Separating self-limited and continuous growth with three doses: what responds to what?

The question

Tetrakis(ethylmethylamido)zirconium is dosed in a model growth cycle at 600 K, which is 327 °C. Two processes add film during the dose: one stops when the surface sites are used up, the other continues as long as the precursor flows. Three dose lengths separate them. Now one condition is changed: the dose interval, the precursor pressure, the temperature, the number of sites, or one reading. In which direction does the extracted continuous part move, and by how much?

Cover the text below each "Predict" line until you have written down a sign and a rough size.

Premises and conventions

The gain g is the film thickness added per cycle, in Å. Each gain comes from its own run with a fixed dose length, and the second half of each cycle restores the same starting surface.

Let s be the time since the dose began. The filled fraction θ of the sites starts at 0 and obeys dθ/ds = (1 − θ)/τ, so θ = 1 − exp(−s/τ). Full coverage contributes the thickness G. The continuous process adds thickness at the constant rate r. Together:

g(s) = G(1 − exp(−s/τ)) + r s

The doses last t, 2t and 3t, with G, τ and r positive. Define

d1 = g(t), d2 = g(2t) − g(t), d3 = g(3t) − g(2t)

and abbreviate q = exp(−t/τ), A = G(1 − q), c = r t. The quantity c is the continuous part per dose interval.

Step 1. Find the pattern

Predict: what does each increment contain, in terms of A, q and c?

The self-limited part shrinks by the factor q from one interval to the next, while the continuous part repeats:

d1 = A + c
d2 = A q + c
d3 = A q² + c

Predict: which relation between the three increments eliminates A and q?

After subtraction of c, the increments form a geometric sequence. The square of its middle term equals the product of its outer terms:

(d2 − c)² = (d1 − c)(d3 − c)

Expand both sides. The c² terms cancel, which leaves a linear equation for c:

c (d1 + d3 − 2 d2) = d1 d3 − d2²

The bracket, called D from here on, equals A(1 − q)². It is positive under the premises, so division is allowed:

c = r t = (d1 d3 − d2²)/D, with D = d1 + d3 − 2 d2

The other two unknowns follow from the same increments:

q = (d2 − d3)/(d1 − d2)
G = (d1 − d2)³/D²

Step 2. The reference case

The model series has t = 0.5 s and the gains 0.70 Å, 1.00 Å and 1.16 Å. The increments are 0.700 Å, 0.300 Å and 0.160 Å.

Predict: is the last increment, d3, a fair value for c?

It is too high, because d3 − c = A q² is positive. The formula gives c = 0.0846 Å, so d3 overstates the continuous part by a factor of 1.89. The remaining parameters are q = 0.350, G = 0.947 Å, τ = 0.476 s and r = 0.169 Å/s.

Each change below starts again from this reference case.

Change 1. Double the dose interval

The new doses last 2t, 4t and 6t. G, τ and r stay fixed.

Predict: by what factor do c and the first gain change?

Reasoning. Since c = r t, it doubles. The first gain of the new series is the second gain of the old one, so it changes by the factor (d1 + d2)/d1 = 1 + d2/d1. This lies between 1 and 2 because d2 is positive and smaller than d1. The factor q becomes q², since the exponent t/τ doubles.

Calculation. The model gives the new gains 1 Å, 1.27 Å and 1.45 Å. Their increments, put into the formula, give c = 0.169 Å, twice the reference value. The first gain rises by a factor of 1.43. The rate r = c/t is unchanged: a larger c here does not mean a faster continuous process.

Change 2. Double the precursor pressure

The dose interval returns to t. Let the site reaction be first order in pressure, so that τ halves, and let r be proportional to the nth power of the pressure. G stays fixed.

Predict: what happens to c if n = 1, and what if n = 0?

Reasoning. The formula returns r t whatever τ is. Doubling the pressure therefore multiplies c by 2ⁿ: twice the value for n = 1, no change for n = 0. The first gain rises in both cases, because the sites fill faster. Its rise alone does not show that the continuous part has grown.

For n = 1 there is a shortcut. The gain depends on t through t/τ and r t, and both double. The three gains are then those of Change 1.

Calculation. For n = 1 the first gain is 1 Å and c = 0.169 Å. For n = 0 the first gain is 0.915 Å and c = 0.0846 Å. The order follows from two series at different pressures: n = ln(c_new/c_old)/ln 2 when the pressure is doubled.

Change 3. Raise the temperature

The temperature rises by 20 K. Let r follow an Arrhenius law, r ∝ exp(−E/(k T)), with an assumed activation energy E = 1.5 eV. Pressure, G and τ are held fixed, so the temperature acts through r alone.

Predict: which increments rise, and does D change?

Reasoning. Each increment contains c once, so all three rise by the same amount. In D = d1 + d3 − 2 d2 this common amount cancels. D and q stay fixed, and c rises by the factor

f = exp(E ΔT/(k T (T + ΔT)))

For a quick upper bound, replace T + ΔT by T in the denominator. This gives exp(E ΔT/(k T²)) = 2.63.

Calculation. The full expression gives f = 2.55. The continuous part grows to 0.216 Å, while the first gain grows to 0.831 Å, a rise of 18.7 %. The relative rise of the first gain is smaller because the self-limited part A does not respond.

Predict: what temperature rise would double c?

Set f = 2 and solve for the new temperature:

T_new = T/(1 − k T ln 2/E)

The required rise is 14.7 K. It gives the same c as the doubled interval of Change 1. The factor q tells the two apart: it stays at 0.350 when the model is warmed and falls to 0.122 when the interval is doubled.

Change 4. Halve the number of sites

The surface now offers half as many reactive sites at the start of each dose. G is halved, while τ and r are held fixed.

Predict: all three gains fall. Does c fall too?

Reasoning. No. A is halved, so the numerator A c (1 − q)² and the denominator A(1 − q)² are both halved. Their ratio stays at c. The first gain A + c falls by less than half, because c remains in full.

Calculation. The first gain falls from 0.70 Å to 0.392 Å, and the formula again returns c = 0.0846 Å. The continuous share of the first gain rises from 12.1 % to 21.6 %. A larger share can thus arise without any change in the continuous process.

Change 5. Misread the third gain

The film is the reference film, but the third gain is read too high by ε = 0.01 Å. The first two readings are correct.

Predict: does the extracted c rise or fall, and by more or less than ε?

Reasoning. Only d3 changes, to d3 + ε. Subtract the true c from the new result:

Δc = (d1 d3 + d1 ε − d2²)/(D + ε) − c

Replace d1 d3 − d2² by c D and collect terms:

Δc = ε (d1 − c)/(D + ε) = ε A/(A(1 − q)² + ε)

For positive ε the extracted c rises. In the limit of small ε the amplification Δc/ε is 1/(1 − q)², which is larger than 1. A shorter interval brings q closer to 1 and raises this limiting amplification.

Calculation. In the reference case Δc = 0.0228 Å, which is 26.9 % of the true c. The reading error is amplified by a factor of 2.28.

Predict: the same ε occurs in a series with half the interval, and in one with twice the interval. Which result suffers more?

Half the interval: the true c is 0.0423 Å and the error is 0.0519 Å, or 123 %. The error exceeds the quantity sought.

Twice the interval: the true c is 0.169 Å and the error is 0.0128 Å, or 7.56 %.

The longer interval helps twice in this model: c is larger, and the error passed on to it is smaller.

How long must the dose interval be for the true c to exceed its error? The plot shows both against t for the same misreading ε = 0.01 Å of the third gain, with G = 0.947 Å, τ = 0.476 s and r = 0.169 Å/s held fixed. The curves cross at t = 0.27 s: to the left of the crossing the error is larger than c, and to the right c rises while the error falls.

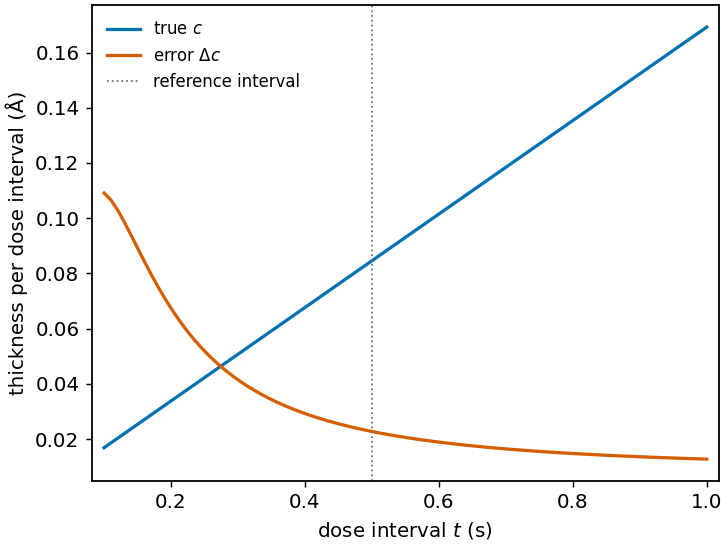

Collect the responses

Reference: c = 0.0846 Å, first gain 0.70 Å, q = 0.350.
Interval doubled: c = 0.169 Å, first gain 1 Å, q = 0.122.
Pressure doubled, n = 1: the same three values as for the doubled interval.
Pressure doubled, n = 0: c = 0.0846 Å, first gain 0.915 Å, q = 0.122.
Temperature raised by 20 K: c = 0.216 Å, first gain 0.831 Å, q = 0.350.
Sites halved: c = 0.0846 Å, first gain 0.392 Å, q = 0.350.

A last prediction: the fourth dose

Three increments determine the three unknowns A, q and c. They leave no reading over to test the premises. A fourth dose of length 4t supplies one.

Predict: what should the next increment of the reference series be?

The self-limited part of d3 is d3 − c, and it shrinks once more by the factor q:

d4 = c + q (d3 − c)

This gives d4 = 0.111 Å and a fourth gain of 1.27 Å. With error-free readings, any other value means that at least one premise fails.